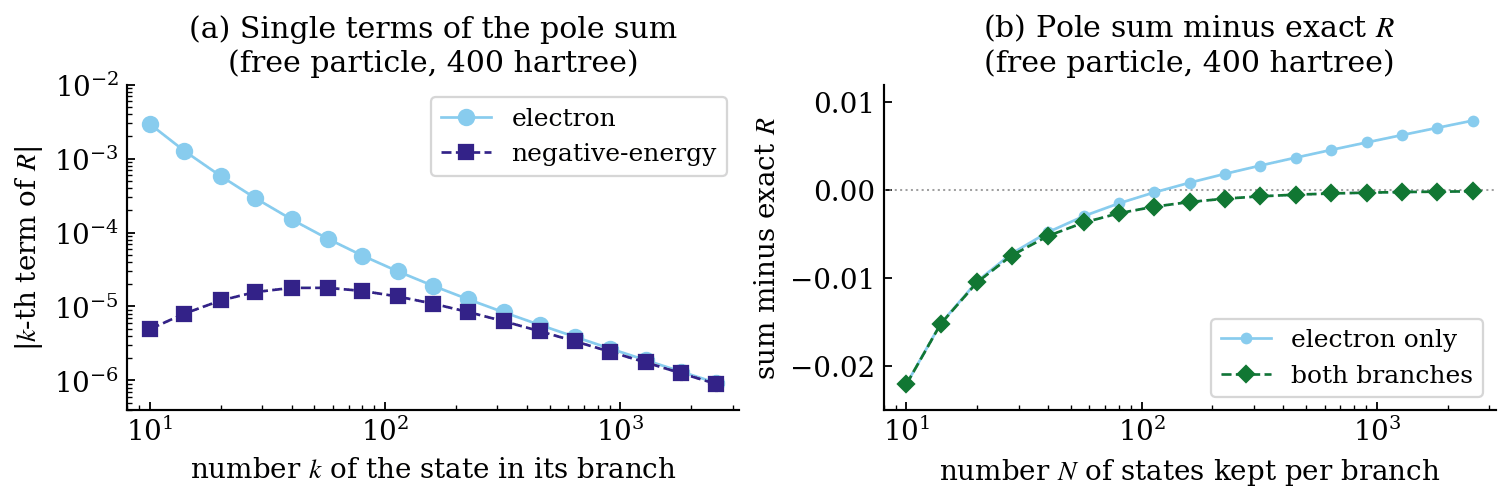

The manuscript concludes from panel (b) that the pole sum converges to the exact $R$ once the negative-energy states are included. The figure does not establish this, and for the case drawn it is not quite true.

What panel (b) does show is that the green diamonds flatten close to the dotted line, while the light blue curve crosses it and keeps climbing. The blue crossing, between $N=100$ and $200$, is therefore an accident of truncation. But "close to zero" is a statement about the scale of the plot. One diamond is about 0.002 tall, so a limit of zero and a limit displaced by a few $10^{-5}$ would look the same.

There is a reason to expect a displacement. Poles and their residues fix a function of energy only up to a term that has no poles, here a constant. For a Dirac particle in a sphere of radius $a$, the full relation is $R=\text{(pole sum)}+C$, with

$$C=-\frac{b+\kappa}{(2ac)^2+(b+\kappa)^2}.$$

Here $c$ is the speed of light in atomic units, $\kappa$ is the relativistic angular quantum number, and $b$ sets the surface condition of the sphere states (it is their logarithmic derivative in the nonrelativistic limit). The calculation uses a free particle with $a=0.5$ bohr, $\kappa=-1$ and $b=0$. Then $2ac=137.036$ and $C=5.3\times10^{-5}$, so the green curve should settle at $-5.3\times10^{-5}$, not at zero.

Can the authors' own data decide? Yes, but only as numbers. The last green point, at $N=2560$, lies at $-1.341\times10^{-4}$, and the question is how much of this the omitted states will remove. Panel (a) holds the answer at its right-hand end, where the two curves merge. Beyond $k=2560$ the electron terms are positive and the negative-energy terms negative, so only the gap between the curves counts. That gap is hidden under the markers. The computed values give

$$9.232\times10^{-7}-8.916\times10^{-7}=3.16\times10^{-8}$$

at $k=2560$, about a quarter of the gap at $k=1280$. A gap falling as $1/k^2$ leaves a tail of about $N$ times its last value:

$$2560\times3.16\times10^{-8}=8.1\times10^{-5}.$$

Adding this to the last green point gives $-5.3\times10^{-5}$. The remaining error is thus part tail, which more states will cure, and part constant, which they will not.

I ask for three things before the conclusion is stated.

1. **A plot that can show the limit.** Draw the green data against $1/N$ for the largest $N$, with a vertical scale of order $10^{-4}$. The intercept, not the apparent contact with the dotted line, is the evidence.

2. **A case in which the two claims differ visibly.** Changing $b$ to $-40$ raises $C$ to 0.002004. With 20000 states per branch and a common energy cutoff, the bare sum at 400 hartree is then 0.023711, against an exact $R$ of 0.025719. The shortfall of 0.002008 is almost entirely the constant, and it would be visible even on the present axis.

3. **A statement of the cutoff.** The figure keeps equal numbers of states per branch, whereas the formula above is normally derived with equal limits on $|E_k|$, the energies being counted without the rest energy. At high energy the two choices differ by about $2ac/\pi\approx44$ states. At $N=2560$, with terms near $9\times10^{-7}$, that amounts to some $4\times10^{-5}$, nearly as large as the constant in dispute. The difference vanishes as $N\to\infty$, but it matters when finite sums are compared at this precision.

The supportable wording is that including both branches removes the steady growth of the electron-only sum, and that the combined sum tends to $R-C$. That $C$ is too small to see here is a consequence of choosing $b=0$, not a property of the expansion.